# Stable joins and arsenic potential in an Au–Ga–As contact

**Student:** I have a gold film on GaAs. Either the phase diagram contains the Au–GaAs join or it doesn't. How can the answer depend on whether I cap the film?

**Lecturer:** The cap decides what is held fixed. Under a cap it is the amount of arsenic; in vacuum it is the chemical potential of arsenic. The two conditions call for minimising two different functions. Here are the premises.

1. The temperature $T$ is uniform and fixed, and equilibrium is reached.
2. Each condensed phase $q$ has a fixed composition. One formula unit contains $n_i^q$ atoms of element $i$, and one mole of formula units has the Gibbs energy $G^q$. All Gibbs energies use the same elemental references.
3. $G^q$ of a condensed phase is taken as independent of pressure. Interface and strain energies are left out.
4. Gases are ideal, with standard pressure $p^\circ$ = 10⁵ Pa.
5. "Capped" means that the cap is inert, passes no atoms, leaves no free volume and keeps the contact at $p^\circ$. "In vacuum" means that arsenic is exchanged with a gas at temperature $T$ and fixed partial pressure $p$ of As$_2$, while gold and gallium stay in the contact.

## Two joins that cross

**Student:** Start with the cap, then. What makes a join stable?

**Lecturer:** Let $N_q\ge 0$ be the moles of formula units of phase $q$. The closed contact minimises

$$G=\sum_q N_qG^q \quad\text{at fixed}\quad b_i=\sum_q N_q n_i^q .$$

I call the join A–B stable if every mixture of A and B in positive amounts minimises $G$ for its own contents $b_i$.

**Student:** Suppose the joins A–B and C–D cross, and the two pairs differ in Gibbs energy at the crossing point. Why can't both be stable?

**Lecturer:** Take one mole of atoms with the composition of the crossing point. That point lies inside both segments, so the same atoms can be supplied by positive amounts $a,b$ of A and B, or by positive amounts $c,d$ of C and D:

$$a\,\mathrm A+b\,\mathrm B\;\rightarrow\; c\,\mathrm C+d\,\mathrm D .$$

This reaction is balanced by construction. Its Gibbs energy is

$$\Delta G=cG^{\rm C}+dG^{\rm D}-aG^{\rm A}-bG^{\rm B}.$$

Let $\Delta G<0$. Any mixture with $N_{\rm A}>0$ and $N_{\rm B}>0$ can run the reaction to a positive extent $\xi\le\min(N_{\rm A}/a,\,N_{\rm B}/b)$, and $G$ then changes by $\xi\Delta G<0$. No such mixture is a minimum, so the join A–B is unstable along its whole length.

**Student:** The whole length? You balanced the reaction at a single point.

**Lecturer:** The point fixes the proportions in which A and B react. A mixture elsewhere on the join still contains some of both, so it can react until one of them runs out.

**Student:** That shows A–B loses. It doesn't show that C–D wins.

**Lecturer:** Correct, so compare C–D with every other assembly of these four phases. No three of the four points lie on one line: the two lines meet at a point inside both segments, so no endpoint of one segment lies on the line of the other. Any three of the composition vectors $n^q$ are therefore linearly independent. Four such vectors in three dimensions satisfy one linear relation, up to a common factor, and that relation is our balanced reaction. Every assembly with the same atoms as $N_{\rm C}$ of C and $N_{\rm D}$ of D thus has the amounts

$$(a\xi,\; b\xi,\; N_{\rm C}-c\xi,\; N_{\rm D}-d\xi)$$

of A, B, C and D. The amount of A cannot be negative, so $\xi\ge0$. The Gibbs energy differs from that of the C–D mixture by $-\xi\Delta G$, which is positive for $\xi>0$. Among the four phases, the product side is the stable join.

**Student:** Show me the intersection for a contact.

**Lecturer:** Let M be the metal and MGa$_y$ a compound with $y>0$. Plot the atomic fractions $(x_{\rm Ga},x_{\rm As})$. A point on the join from M to GaAs is $(s/2,\,s/2)$. A point on the join from MGa$_y$ to As is $\big((1-t)\,y/(1+y),\;t\big)$. Equating the second coordinates gives $t=s/2$, and the first coordinates then give

$$s=\frac{2y}{1+2y},\qquad t=\frac{y}{1+2y}.$$

One mole of atoms at this point contains $(1-s)=1/(1+2y)$ moles of M and $s/2=y/(1+2y)$ moles of GaAs. Read along the other join, it contains $(1-t)/(1+y)=1/(1+2y)$ moles of MGa$_y$ and $t=y/(1+2y)$ moles of As. Multiplication by $1+2y$ gives

$$\mathrm M+y\,\mathrm{GaAs}\rightarrow \mathrm{MGa}_y+y\,\mathrm{As}.$$

If its $\Delta G$ is positive, the reverse reaction has the negative sign, and M–GaAs is the stable join of the pair.

**Student:** And for a metal on SiO$_2$?

**Lecturer:** The argument used no property of gallium or arsenic. For a metal with a dioxide, the joins M–SiO$_2$ and Si–MO$_2$ cross, because

$$\mathrm M+\mathrm{SiO_2}\rightarrow\mathrm{Si}+\mathrm{MO_2}$$

balances with positive coefficients on both sides. M–SiO$_2$ wins this comparison when $\Delta G>0$.

## Potentials in a tie triangle

**Student:** You keep saying "among the four phases". A fifth could spoil the result.

**Lecturer:** It could, and chemical potentials provide the test. Take three phases $p$ whose composition points form a triangle. Their vectors $n^p$ are independent, so the three equations

$$\sum_i n_i^p\mu_i=G^p$$

have one solution $\mu_i$. For every phase $q$, define its distance above this plane,

$$\delta_q=G^q-\sum_i n_i^q\mu_i .$$

It vanishes for the three chosen phases. Inserting $G^q=\delta_q+\sum_i n_i^q\mu_i$ into the total gives

$$G=\sum_i b_i\mu_i+\sum_q N_q\delta_q .$$

The first sum is fixed by the contents. If all $\delta_q\ge0$, then $G$ cannot fall below it, and mixtures of the three chosen phases reach it. The triangle is stable, and so are its three edges.

**Student:** What if one $\delta_q$ is negative?

**Lecturer:** Start from a mixture with positive amounts of all three phases. Form a small amount $\epsilon$ of $q$ from their atoms. The three amounts shift in proportion to $\epsilon$ and stay positive if $\epsilon$ is small enough, while $G$ changes by $\epsilon\delta_q<0$. The triangle is then unstable.

**Student:** Why call your $\mu_i$ chemical potentials? So far they are solutions of a linear system.

**Lecturer:** Inside a stable triangle the minimum is $G_{\min}=\sum_i b_i\mu_i$, with $\mu_i$ independent of the contents. Hence $\partial G_{\min}/\partial b_i=\mu_i$, which is the definition of the chemical potential.

**Student:** Then give me arsenic's potential.

**Lecturer:** Take the triangle MGa$_x$, MGa$_y$, GaAs with $y>x\ge0$; for $x=0$ the first phase is the pure metal. The equations are

$$\mu_{\rm M}+x\mu_{\rm Ga}=G_x,\qquad \mu_{\rm M}+y\mu_{\rm Ga}=G_y,\qquad \mu_{\rm Ga}+\mu_{\rm As}=G_{\rm GaAs}.$$

Subtracting the first from the second removes the metal:

$$\mu_{\rm Ga}=\frac{G_y-G_x}{y-x}.$$

The third equation then gives

$$\mu_{\rm As}^*=G_{\rm GaAs}-\frac{G_y-G_x}{y-x}.$$

The star marks the value at which all three phases coexist.

## From potential to pressure

**Student:** A vacuum gauge doesn't read $\mu_{\rm As}$.

**Lecturer:** The partial pressure of As$_2$ sets it. At constant temperature $d\mu=V_m\,dp$, and an ideal gas has $V_m=RT/p$. Integrating from $p^\circ$ to $p$ gives

$$\mu_{\rm As_2}=G^\circ_{\rm As_2}+RT\ln\frac{p}{p^\circ}.$$

Equilibrium between As$_2$ and its atoms in the solids requires $\mu_{\rm As_2}=2\mu_{\rm As}$. In the triangle, therefore,

$$RT\ln\frac{p^*}{p^\circ}=2G_{\rm GaAs}-\frac{2(G_y-G_x)}{y-x}-G^\circ_{\rm As_2}.$$

Now compare this with the reaction that releases the gas,

$$\mathrm{MGa}_x+(y-x)\,\mathrm{GaAs}\rightarrow\mathrm{MGa}_y+\frac{y-x}{2}\,\mathrm{As_2}.$$

Its standard Gibbs energy is

$$\Delta G^\circ=G_y-G_x+\frac{y-x}{2}G^\circ_{\rm As_2}-(y-x)G_{\rm GaAs}.$$

Multiplying $\Delta G^\circ$ by $-2/(y-x)$ reproduces the right-hand side of the line for $p^*$. So

$$\boxed{\;\ln\frac{p^*}{p^\circ}=-\frac{2\,\Delta G^\circ}{(y-x)RT}\;}$$

**Student:** Suppose I swap the labels $x$ and $y$. Doesn't the sign flip?

**Lecturer:** The swap reverses the reaction, so $\Delta G^\circ$ changes sign. The difference $y-x$ changes sign too, and the ratio stays the same.

**Student:** Is the factor 2 the same for oxygen above a silicide on SiO$_2$?

**Lecturer:** No. Each SiO$_2$ releases one O$_2$, while each GaAs releases half an As$_2$. For MSi$_x$, MSi$_y$ and SiO$_2$, the last triangle equation is $\mu_{\rm Si}+2\mu_{\rm O}=G_{\rm SiO_2}$, with $\mu_{\rm Si}=(G_y-G_x)/(y-x)$. The reaction is

$$\mathrm{MSi}_x+(y-x)\,\mathrm{SiO_2}\rightarrow\mathrm{MSi}_y+(y-x)\,\mathrm{O_2}.$$

Setting $2\mu_{\rm O}=G^\circ_{\rm O_2}+RT\ln(p^*_{\rm O_2}/p^\circ)$ gives

$$\ln\frac{p^*_{\rm O_2}}{p^\circ}=\frac{1}{RT}\left[G_{\rm SiO_2}-\frac{G_y-G_x}{y-x}-G^\circ_{\rm O_2}\right]=-\frac{\Delta G^\circ}{(y-x)RT}.$$

## Taking off the cap

**Student:** You've computed a pressure for three coexisting phases. My contact starts with two. Why should it care?

**Lecturer:** Because $p^*$ is where the reaction changes direction. The gas is a reservoir large enough to keep $\mu_{\rm As}$ constant. If the contact gains $\Delta b_{\rm As}$ moles of arsenic, the Gibbs energy of the reservoir changes by $-\mu_{\rm As}\Delta b_{\rm As}$. Contact and reservoir together therefore minimise, up to a constant,

$$\Omega=G-\mu_{\rm As}b_{\rm As}$$

at fixed $b_{\rm M}$ and $b_{\rm Ga}$. One unit of the gas-releasing reaction removes $y-x$ moles of arsenic from the contact, so

$$\Delta\Omega=G_y-G_x-(y-x)G_{\rm GaAs}+(y-x)\mu_{\rm As}=(y-x)(\mu_{\rm As}-\mu_{\rm As}^*).$$

With $\mu_{\rm As}=\tfrac12\mu_{\rm As_2}$ this becomes

$$\Delta\Omega=\frac{y-x}{2}\,RT\ln\frac{p}{p^*}.$$

For $p<p^*$ it is negative, and MGa$_x$ cannot coexist with GaAs. For $p>p^*$ the reverse reaction lowers $\Omega$.

**Student:** But the closed diagram said that MGa$_x$–GaAs was stable. One of your two results must be wrong.

**Lecturer:** They answer different questions. In the closed contact the released arsenic has to go somewhere, for instance into condensed arsenic with Gibbs energy $G_{\rm As}$. That reaction has

$$\Delta G=G_y-G_x-(y-x)G_{\rm GaAs}+(y-x)G_{\rm As}.$$

Subtracting it from $\Delta\Omega$ leaves

$$\Delta\Omega=\Delta G-(y-x)(G_{\rm As}-\mu_{\rm As}).$$

A positive $\Delta G$ keeps the closed join against this reaction. A gas with $\mu_{\rm As}$ far enough below $G_{\rm As}$ still makes $\Delta\Omega$ negative. That is how a join stable in a closed system fails in an open one.

**Student:** In a perfect vacuum $\ln p$ goes to minus infinity. Then every compound of arsenic decomposes?

**Lecturer:** Under these premises, every reaction that releases As$_2$ from the solids acquires a negative $\Delta\Omega$ at low enough $p$. That includes GaAs → Ga + ½ As$_2$. So "in vacuum" has to be specified by a partial pressure of As$_2$.

**Student:** And how do I test a fifth phase in the open contact?

**Lecturer:** With the same distances. Keep $\mu_{\rm As}$ at the value set by the gas, and find $\mu_{\rm M}$ and $\mu_{\rm Ga}$ from the two phases proposed. Then

$$\Omega=b_{\rm M}\mu_{\rm M}+b_{\rm Ga}\mu_{\rm Ga}+\sum_qN_q\delta_q .$$

The first two terms are fixed. If every $\delta_q\ge0$, an assembly of phases with $\delta_q=0$ is a minimum.

## The contact, capped and in vacuum

**Student:** Put numbers in. One mole of Au on three moles of GaAs, annealed at 700 K.

**Lecturer:** I use a model Au–Ga–As contact. Its condensed phases are assumed to be Au, AuGa, AuGa$_2$, Ga, As and GaAs, and the Gibbs energies in the second column below are assumed as well. The condensed elements are the references, with value zero. For As$_2$ gas I assume $G^\circ_{\rm As_2}$ = 70 kJ/mol. The vacuum is specified by $p$ = 10⁻⁶ Pa of As$_2$.

**Student:** First the cap.

**Lecturer:** Test the triangle Au–GaAs–As. Its potentials are $\mu_{\rm Au}=\mu_{\rm As}=0$ and $\mu_{\rm Ga}=G_{\rm GaAs}$. The third column lists the resulting distances.

| Phase | $G^q$ (kJ/mol) | $\delta_q$ capped (kJ/mol) | $\delta_q$ in vacuum (kJ/mol) |
|---|---|---|---|
| Au | 0 | 0 | 13.7 |
| AuGa | −45 | 25.0 | 0 |
| AuGa$_2$ | −65 | 75.0 | 11.3 |
| Ga | 0 | 70.0 | 31.3 |
| As | 0 | 0 | 38.7 |
| GaAs | −70 | 0 | 0 |

No distance in the third column is negative. A bubble of As$_2$ at $p^\circ$ has $\delta=G^\circ_{\rm As_2}>0$, so it does not form either. The triangle is stable, and with it the edge Au–GaAs. Au, GaAs and As have independent composition vectors, so the contents fix their amounts: one mole of Au, three of GaAs and no As. The capped contact stays as it was.

**Student:** Now remove the cap.

**Lecturer:** For Au + GaAs → AuGa + ½ As$_2$ we have $x=0$ and $y=1$. The standard Gibbs energy is

$$\Delta G^\circ=G_{\rm AuGa}+\tfrac12G^\circ_{\rm As_2}-G_{\rm GaAs},$$

which equals 60.0 kJ/mol. The boxed formula gives $p^*$ = 1.11 × 10⁻⁴ Pa. The specified pressure is lower, so gold reacts. With $\mu_{\rm As}$ = −38.7 kJ/mol set by the gas, $\Delta\Omega$ = −13.7 kJ/mol, whereas the capped reaction to AuGa and condensed As had $\Delta G$ = 25.0 kJ/mol.

**Student:** Why should it stop at AuGa?

**Lecturer:** The next step, AuGa + GaAs → AuGa$_2$ + ½ As$_2$, has $x=1$, $y=2$ and $\Delta G^\circ$ = 85.0 kJ/mol. Its threshold is 2.06 × 10⁻⁸ Pa, below the specified pressure, so this step does not run. For the complete test, take AuGa and GaAs as the proposed pair. Then $\mu_{\rm Ga}=G_{\rm GaAs}-\mu_{\rm As}$ and $\mu_{\rm Au}=G_{\rm AuGa}-\mu_{\rm Ga}$. The last column contains the distances, and none is negative.

The fixed gold and gallium contents determine the amounts of this pair: one mole of AuGa and two moles of GaAs. Half a mole of As$_2$ has left. In this model the Au–GaAs join survives under the cap and fails in the specified vacuum, where AuGa–GaAs replaces it.

The partial pressure $p$ of As$_2$ is varied in the plot, with the temperature held at 700 K and GaAs in excess; the lines give $\Omega$ per mole of Au, measured from unreacted Au and GaAs. The lowest line belongs to the favoured pair: Au–GaAs above 1.11 × 10⁻⁴ Pa, AuGa–GaAs from there down to 2.06 × 10⁻⁸ Pa, and AuGa$_2$–GaAs in the rest of the plotted range. The specified vacuum lies in the middle interval.

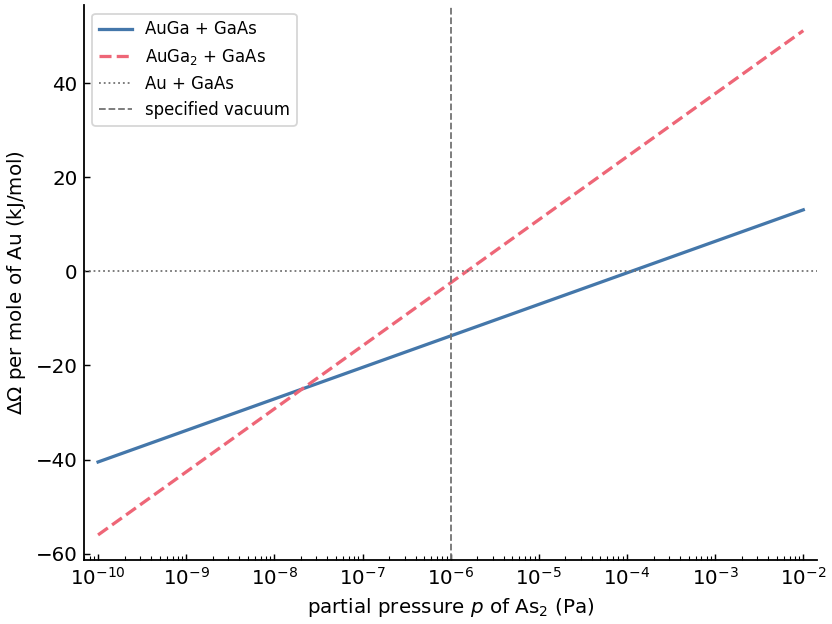

